RESIDUAL MISFIT OF AN OXIDE SPHERE IN SILICON: COMMENTS ON ONE LINE

The line:

e* = (3κ + 4G) kT ln S / (12κG V_Si),  with S = C_I/C_eq

At this linear unconstrained misfit an oxide precipitate neither emits nor absorbs self-interstitials on balance. κ is the bulk modulus of the oxide, G the shear modulus of silicon, V_Si the volume per atom in the silicon lattice, and C_I the concentration of self-interstitials.

CONVENTIONS BEHIND THE SYMBOLS

[1] At "e": which misfit?
Take the oxide out of the crystal and let both parts relax. The hole then has volume V_c and radius R, and the free oxide has volume V_p. The definition is V_p = V_c(1 + e)³, so e > 0 means an oxide too large for its hole. To first order in e,

(V_p − V_c)/V_c = 3e.

Put back, the oxide pushes the wall of the hole out by u(R) = cR. The constrained strain c is a different quantity from e, and comment [5] relates the two. Pressure p is counted positive in compression.

[2] At "precipitate": what holds at its interface?
The oxide stays in contact with the wall of the hole, and the normal traction is continuous across the interface. These conditions require no lattice matching, so they can be applied to an amorphous oxide.

[3] At "ln S": where is the zero of chemical potential?
C_eq is the interstitial concentration in equilibrium with stress-free silicon at temperature T. At C_I = C_eq, moving an atom from a stress-free silicon surface into an interstitial position changes the free energy by zero. For dilute interstitials that do not interact, the change at any other concentration is

μ = kT ln S.

[4] At "emits": what changes, and what stays?
One silicon atom leaves the lattice at the interface and becomes an interstitial. The amount of oxide is held fixed. Thus V_c grows by V_Si, V_p stays the same, and e falls. The misfit left when this exchange balances is the residual misfit.

FIRST DERIVATION: FORCES AND THE EXCHANGE OF ONE ATOM

[5] At "(3κ + 4G)/(12κG)": where does the combination come from?
Relative to its free state, the oxide has the uniform linear strain c − e. Its volume strain is three times as large, so

p = 3κ(e − c).  (a)

In the silicon the displacement u(r) is radial. Equilibrium without body forces requires

d/dr (du/dr + 2u/r) = 0, hence u = Ar + B/r².

The displacement must vanish far away, so A = 0. With u(R) = cR this leaves u = cR³/r². The dilation θ = du/dr + 2u/r is then zero throughout the silicon. With κ_m for the bulk modulus of silicon, the radial stress is

σ_rr = (κ_m − 2G/3)θ + 2G du/dr.

At r = R, du/dr = −2c, so σ_rr = −4Gc. Continuity of traction gives

p = 4Gc.  (b)

Eliminate c between (a) and (b):

c = 3κe/(3κ + 4G),  p = 12κGe/(3κ + 4G).

κ_m has dropped out because θ = 0.

[6] At "kT ln S": does the stress around the precipitate shift it?
The tangential stresses are σ_θθ = σ_φφ = 2Gu/r = 2GcR³/r³, while σ_rr = −4GcR³/r³. Their sum is zero. Treat the interstitial as an isotropic centre of dilation with relaxation volume ΔV. Its interaction energy with the stress is −ΔV(σ_rr + σ_θθ + σ_φφ)/3 = 0. Hence the stress of the precipitate does not shift μ = kT ln S. The interstitial is placed far enough from the oxide for the elastic interaction that arises from the difference in moduli between oxide and silicon to be neglected. Its relaxation volume then does not enter the balance.

[7] At "V_Si": why does this volume multiply p?
Carry out one emission reversibly, in three steps.

First, put a restraint on a small patch of the interface so that it carries the pressure p, and take one silicon atom from the lattice there. The atom leaves behind the elastic energy it had in the strained lattice. That energy is of second order in e, because the energy density in the silicon at the interface is 6Gc².

Second, let the restraint yield slowly until the oxide has filled the vacated volume V_Si. For V_Si much smaller than V_c the pressure stays at p, and the restraint receives the work pV_Si.

Third, place the atom in the silicon as an interstitial, away from the oxide as in [6]. Relative to a lattice atom in stress-free silicon this costs μ.

To first order in e, the free energy change per emitted atom is therefore

Δg = kT ln S − pV_Si.

Balance means Δg = 0, or pV_Si = kT ln S. Inserting p from [5] gives

12κGe* V_Si/(3κ + 4G) = kT ln S,

and solving for e* gives the line at the top. For e > e*, Δg is negative and emission proceeds. For e < e*, Δg is positive and the reverse step, absorption, proceeds.

SECOND DERIVATION: MINIMUM OF THE TOTAL FREE ENERGY

This route uses no stress, no traction condition and no pressure. It writes the free energy as a function of c and of the number n of emitted atoms, and minimises it in both.

[8] The energy of the silicon, without solving for its displacement.
For a radial displacement u(r) the elastic energy density is

W = ½κ_m θ² + (2G/3)(du/dr − u/r)².

Expanding the squares shows that

(du/dr − u/r)² = θ² − 6(u/r)(du/dr) − 3u²/r².

The last two terms, multiplied by r², equal −3 d(ru²)/dr. They can be integrated at once. For any u with ru² → 0 far away and u(R) = cR,

∫ 4πr² W dr = ∫ 4πr² (½κ_m + 2G/3) θ² dr + 8πGR³c²,

with both integrals running from R to infinity. The first term on the right is never negative, and it vanishes for θ = 0, which u = cR³/r² satisfies. The least energy of the silicon at given c is therefore 8πGR³c² = 6Gc²V_c, where V_c = 4πR³/3.

[9] Minimum over c.
The oxide has volume strain 3(c − e) and energy ½κ·9(e − c)²V_c. The sum is

E = V_c [ (9/2)κ(e − c)² + 6Gc² ].

Setting ∂E/∂c = 0 gives 9κ(e − c) = 12Gc, so c = 3κe/(3κ + 4G). Putting this back,

E = 18κGe²V_c/(3κ + 4G).

With 3e = (V_p − V_c)/V_c and the abbreviation M = 4κG/(3κ + 4G), this becomes

E = ½M(V_p − V_c)²/V_c.

[10] Minimum over n.
Let the hole start at volume V_0, so that V_c = V_0 + nV_Si, and let the surrounding silicon hold S fixed. The total free energy, apart from a constant, is

Φ(n) = E(V_c) + n kT ln S.

Differentiate E at fixed V_p:

dE/dV_c = −M(3e) − ½M(3e)².

The energy E was built to second order in e. Third-order terms left out of E would change its derivative at second order, so the consistent derivative keeps the first term:

dE/dV_c = −12κGe/(3κ + 4G).

The condition dΦ/dn = 0 now reads

kT ln S = 12κGe* V_Si/(3κ + 4G),

which is again the line at the top.

[11] Is the stationary point a minimum?
For the quadratic energy of [9], d²E/dV_c² = MV_p²/V_c³. This is positive, and the reservoir term is linear in n. Hence Φ is convex in n, and its stationary point is a minimum.

READING THE RESULT

[12] Two compliances in series.
The prefactor separates:

e* = (kT ln S/V_Si) [ 1/(4G) + 1/(3κ) ].

The first part is the strain c by which the silicon gives way. The second is the linear compression of the oxide. For a rigid oxide, κ → ∞, the first part remains.

[13] Limits in S.
At S = 1 the residual misfit is zero, so emission continues until the oxide fits its hole. Each further factor of ten in S adds the same amount to e*. For S < 1 the balance lies at negative e, with the oxide in tension.

[14] A model oxide sphere at 1000 °C and S = 10.
The temperature is T = 1273.15 K. Assumed parameters are κ = 40 GPa for the amorphous SiO₂ sphere, and G = 60 GPa and V_Si = 0.02 nm³ for the silicon. The results belong to this model:

kT ln S = 0.253 eV
p = kT ln S/V_Si = 2.02 GPa
e* = 0.0253
c = 0.00843
3e* = 0.0759 (volume misfit)

In [10] the ratio of the dropped term to the kept one is 3e*/2 = 0.038 here.

The plot below shows e* and its two parts from [12] against S, at 1000 °C with κ = 40 GPa, G = 60 GPa and V_Si = 0.02 nm³ held fixed. On the logarithmic axis all three are straight lines through zero at S = 1, and the compression of the oxide makes up the larger part of e*. A precipitate with a misfit above the line for e* emits interstitials, and one below it absorbs them.

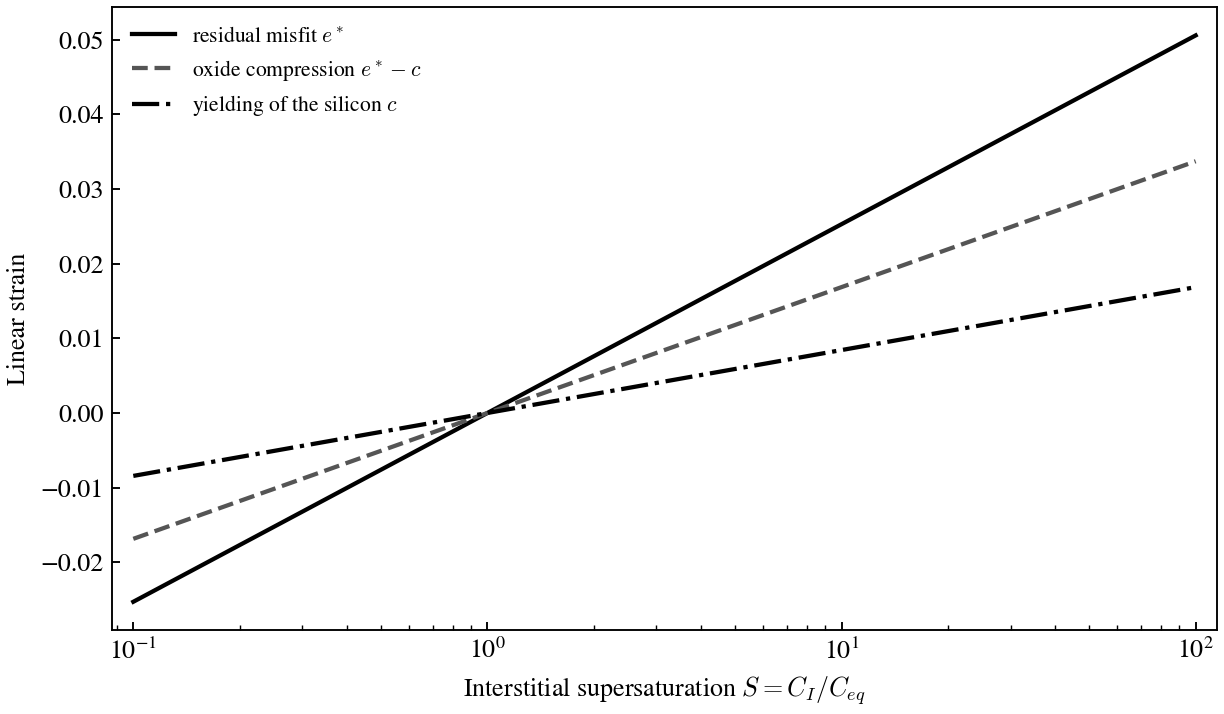

[15] How many atoms have left by then?
Let the oxide consist of N units of SiO₂, each of free volume v, grown from dissolved oxygen that occupies no lattice sites. Each unit takes up one silicon atom from the lattice, and b further atoms per unit are emitted. The hole then has volume V_c = N(1 + b)V_Si, while V_p = Nv. With V_p/V_c = 1 + 3e*,

b = v/[V_Si(1 + 3e*)] − 1.

For an assumed v = 0.045 nm³, the model gives b = 1.09. Complete relaxation, e = 0, would need b = 1.25. The supersaturation thus lowers the number of emitted atoms and leaves the difference as misfit.

[16] Does emission end for good?
The balance refers to a fixed amount of oxide. Adding one unit of SiO₂ without emission raises V_p by v and V_c by V_Si. At e* this raises the misfit if v > V_Si(1 + 3e*), which is the condition b > 0 and is met in the model. Then e exceeds e*, Δg turns negative, and emission resumes until e* is restored.

WHAT EACH ROUTE ASSUMES

Both routes:
– a sphere in an unbounded silicon matrix with no external stress;
– isotropic linear elasticity, positive moduli taken at temperature T, and first order in e for the balance;
– an interface that stays closed and whose energy does not contribute to the balance;
– a fixed amount of oxide during the exchange, and dilute interstitials that do not interact.

The first route, in addition:
– equilibrium of forces in the silicon and continuity of traction at the interface;
– a hole much larger than V_Si, so that p is constant while one atom leaves;
– an interstitial that acts as an isotropic centre of dilation, placed far enough from the oxide for the interaction that arises from the difference in moduli to be neglected.

The second route, in addition:
– an elastic state that minimises the energy among radial displacements with ru² → 0 far away;
– n treated as a continuous variable;
– a reservoir of stress-free silicon large enough to keep S fixed while n changes.